Trigonometric or hyperbolic? A criterion for the undoped double-gate fin

Result

Take an undoped silicon fin between two gates. The coordinate x runs from surface 1 (x = 0, swept gate) to surface 2 (x = t, grounded gate). Let ψ be the electrostatic potential, V the electron quasi-Fermi potential and q > 0 the elementary charge. The zero of ψ is set so that the electron density is nᵢ exp[q(ψ − V)/kT]. Define

u = q(ψ − V)/kT,  L² = ε kT/(q² nᵢ),  f = exp(−u/2),  s₀ = 1/(√2 L).

Then f″ = (G/4) f with a constant G, and the surface values f₁ = f(0) and f₂ = f(t) decide its sign:

- |f₁ − f₂| < t s₀: G < 0, and f is a combination of sin kx and cos kx with k = √(−G)/2.
- |f₁ − f₂| = t s₀: G = 0, and f is linear in x.
- |f₁ − f₂| > t s₀: G > 0, and f is a combination of sinh κx and cosh κx with κ = √G/2.

Starting equation

The body holds mobile electrons as its sole charge, and V does not vary with x. Poisson's equation is ψ″ = (q nᵢ/ε) exp[q(ψ − V)/kT]. Multiplied by q/kT it becomes

u″ = e^u/L².  (1)

Primes denote d/dx. Both derivations start from a solution u of (1) that is finite on 0 ≤ x ≤ t, so f is positive there.

Derivation A: first integral and slope bounds

Step 1. Multiply (1) by 2u′. Both sides are total derivatives, (u′²)′ = (2e^u/L²)′, so

G = u′² − 2e^u/L²  (2)

is constant across the fin.

Step 2. From f = exp(−u/2) we get f′ = −u′f/2. Differentiating again and using (1),

f″ = (u′²/4 − u″/2) f = ¼(u′² − 2e^u/L²) f = (G/4) f.

This is the linear equation. The sign of G selects trigonometric, linear or hyperbolic functions.

Step 3. Since u′² = 4f′²/f² and e^u = 1/f², multiplying (2) by f²/4 gives

f′² = s₀² + (G/4) f².  (3)

Step 4. Compare the slope with s₀ in the three cases.

- G < 0: as f > 0, (3) gives |f′| < s₀ at every x. Hence |f₂ − f₁| ≤ ∫|f′|dx < t s₀, with the integral taken from 0 to t.
- G = 0: |f′| = s₀. As f′ is continuous, it keeps one sign, and |f₂ − f₁| = t s₀.
- G > 0: |f′| > s₀ at every x. Thus f′ has no zero and keeps one sign, so |f₂ − f₁| = ∫|f′|dx > t s₀.

Step 5. The three cases for G exhaust all possibilities, and their three outcomes exclude one another. Each implication can therefore be reversed: the quantity |f₁ − f₂| fixes the sign of G. This is the result.

Derivation B: comparison with the chord

This route compares the potential with the one that a straight-line f would give.

Step 1. Insert u = −2 ln f into (1). With u″ = 2(f′² − f f″)/f² and e^u = 1/f²,

f′² − f f″ = s₀².  (4)

Step 2. The right side of (1) is differentiable, so f has a third derivative. Differentiating (4) gives f′f″ − f f‴ = 0. Division by f² turns this into (f″/f)′ = 0. So f″/f is constant; call it G/4. This is the linear equation again.

Step 3. Let s = (f₂ − f₁)/t and let g = f₁ + s x be the chord joining the surface values. It is positive on the fin. Its potential w = −2 ln g obeys

w″ = 2s²/g² = (s/s₀)² e^w/L².

The difference d = u − w vanishes at both surfaces and obeys

d″ = [e^u − (s/s₀)² e^w]/L².  (5)

Step 4, case |s| < s₀. Suppose d ≥ 0 at some interior point. Then d has an interior maximum with d ≥ 0, where d″ ≤ 0. But there e^u ≥ e^w, and (5) gives d″ ≥ [1 − (s/s₀)²] e^w/L² > 0, a contradiction. So u < w, which means f > g inside the fin. If G were zero or positive, f″ = (G/4) f would make f convex, and f could not exceed its chord. Hence G < 0.

Step 5, case |s| > s₀. Suppose d ≤ 0 at some interior point. Then d has an interior minimum with d ≤ 0, where d″ ≥ 0. But there e^u ≤ e^w, and (5) gives d″ ≤ [1 − (s/s₀)²] e^w/L² < 0, a contradiction. So f < g inside the fin. If G were zero or negative, f would be concave and could not lie below its chord. Hence G > 0.

Step 6, case |s| = s₀. Now d″ = (e^u − e^w)/L². A positive interior maximum would have d″ > 0, and a negative interior minimum would have d″ < 0. Both are impossible, so d = 0 throughout. Thus f = g is linear and G = 0.

Since |s| = |f₂ − f₁|/t, these are the three cases of the result.

Worked case: one gate swept, one grounded

Take T = 300 K, t = 10 nm and silicon's relative permittivity 11.7 (compiled value, Ioffe Institute). The model assumes nᵢ = 10¹⁰ cm⁻³ and, on each side, an oxide of thickness t_ox = 1 nm and relative permittivity 3.9. These give L = 4.09 × 10⁴ nm and t s₀ = 1.73 × 10⁻⁴.

We work at the source end, where V = 0. Both gates have the same assumed work-function shift Δ = 0.4 V, so the effective gate voltage is V_g + Δ. Write W = q(V_g + Δ)/kT and r = ε t_ox/ε_ox. Without interface charge, continuity of electric displacement gives

W₁ − u(0) = −r u′(0),  W₂ − u(t) = r u′(t).

The grounded gate fixes W₂ = qΔ/kT. At a boundary between the two forms f is linear with f′ = σs₀, where σ = +1 or −1. The gate conditions become

W₂ + 2 ln f₂ + 2σ r s₀/f₂ = 0,
f₁ = f₂ − σ t s₀,
W₁ = −2 ln f₁ + 2σ r s₀/f₁.

Solve the first line for f₂, then read off f₁ and W₁. For σ = +1 take the root with f₂ > t s₀, which keeps f₁ positive. With D = (f₂ − f₁)/(t s₀), the states are:

- V_g1 = −25.3 mV: D = −1, linear f.
- V_g1 = 0: D = 0, trigonometric f. Equal gate voltages give a symmetric solution with u′ = 0 at mid-fin, so (2) gives G < 0.
- V_g1 = 51.2 mV: D = 1, linear f.
- V_g1 = 100 mV: D = 1.33, hyperbolic f.

The last state follows from the hyperbolic solution continued from the grounded surface:

f₁ = f₂ cosh κt − f′(t) sinh(κt)/κ,
f′(0) = f′(t) cosh κt − κ f₂ sinh κt.

Here f′(t) = −f₂(W₂ + 2 ln f₂)/(2r) from the grounded-gate condition, and κ² = [f′(t)² − s₀²]/f₂² from (3). The remaining unknown f₂ is adjusted until W₁ = −2 ln f₁ + 2r f′(0)/f₁ matches the swept gate.

Why the sweep has one trigonometric window

Raise u(t) at fixed W₂. The grounded-gate condition then lowers u′(t). Going from x = t towards x = 0, the new solution starts higher and rises faster than the old one. By (1) its curvature is larger while it lies higher, so it stays higher and keeps rising faster. Therefore W₁ = u(0) − r u′(0) increases with u(t), and f₂ falls as the swept gate rises.

At the grounded surface, (2) gives G > 0 when |W₂ + 2 ln f₂| > 2r s₀/f₂. There are two ways to meet this.

- Positive side: W₂ + 2 ln f₂ − 2r s₀/f₂ > 0. The left side increases with f₂, so this holds for f₂ above the σ = −1 root, hence for V_g1 below the lower boundary.
- Negative side: P = W₂ + 2 ln f₂ + 2r s₀/f₂ < 0. P falls with f₂ up to f₂ = r s₀ and rises beyond it. Here r < t, and P is negative at f₂ = t s₀. So one root lies above t s₀ and is the upper boundary. The other lies below t s₀, where the linear f would reach zero inside the fin and u would diverge. Every solution with still smaller f₂ lies higher in u and diverges too. Hence G > 0 for every finite solution with V_g1 above the upper boundary.

In this model the swept gate thus passes from hyperbolic to trigonometric and back to hyperbolic, and the trigonometric window is 76.5 mV wide.

The plot below shows D = (f₂ − f₁)/(t s₀) against V_g1 for the worked case, with the other gate grounded and t = 10 nm, t_ox = 1 nm and Δ = 0.4 V held fixed. The curve crosses D = −1 at the lower boundary and D = 1 at the upper one; f is trigonometric between them and hyperbolic outside. Below the window D changes steeply with the gate voltage, while above it D rises only slowly.

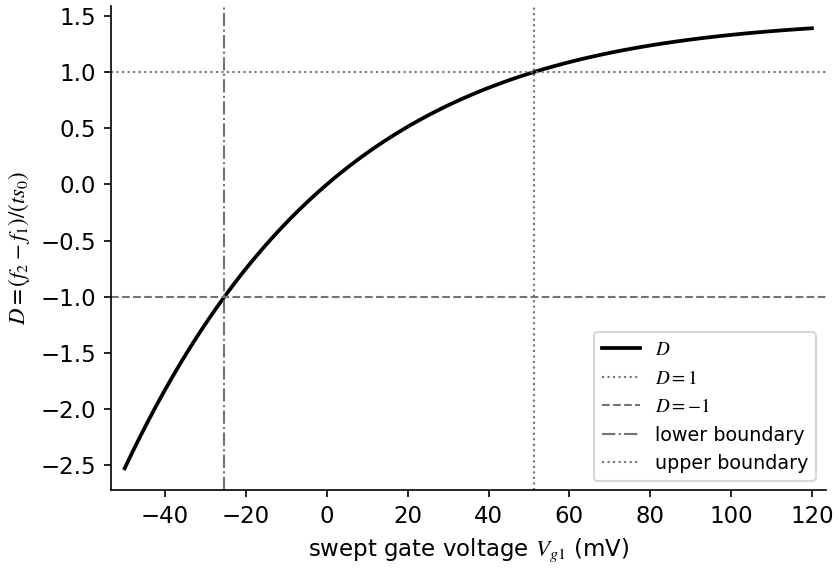

What each route assumes

Both routes assume a one-dimensional potential, uniform ε and T, V constant across the fin, Boltzmann electrons, and no holes, dopants or trapped charge in the body. Both take a finite solution of (1) as given. Neither needs the gate conditions: the gates enter through f₁ and f₂.

Derivation A also uses the fact that the charge density depends on x through u alone. This makes the product with 2u′ a total derivative. It then needs the value s₀² in (3), and it yields a bound on the slope at every point.

Derivation B uses the third derivative of f, which (1) supplies, and the fact that e^u increases with u, which drives the comparison. It yields the position of f relative to its chord: above it for trigonometric solutions, below it for hyperbolic ones.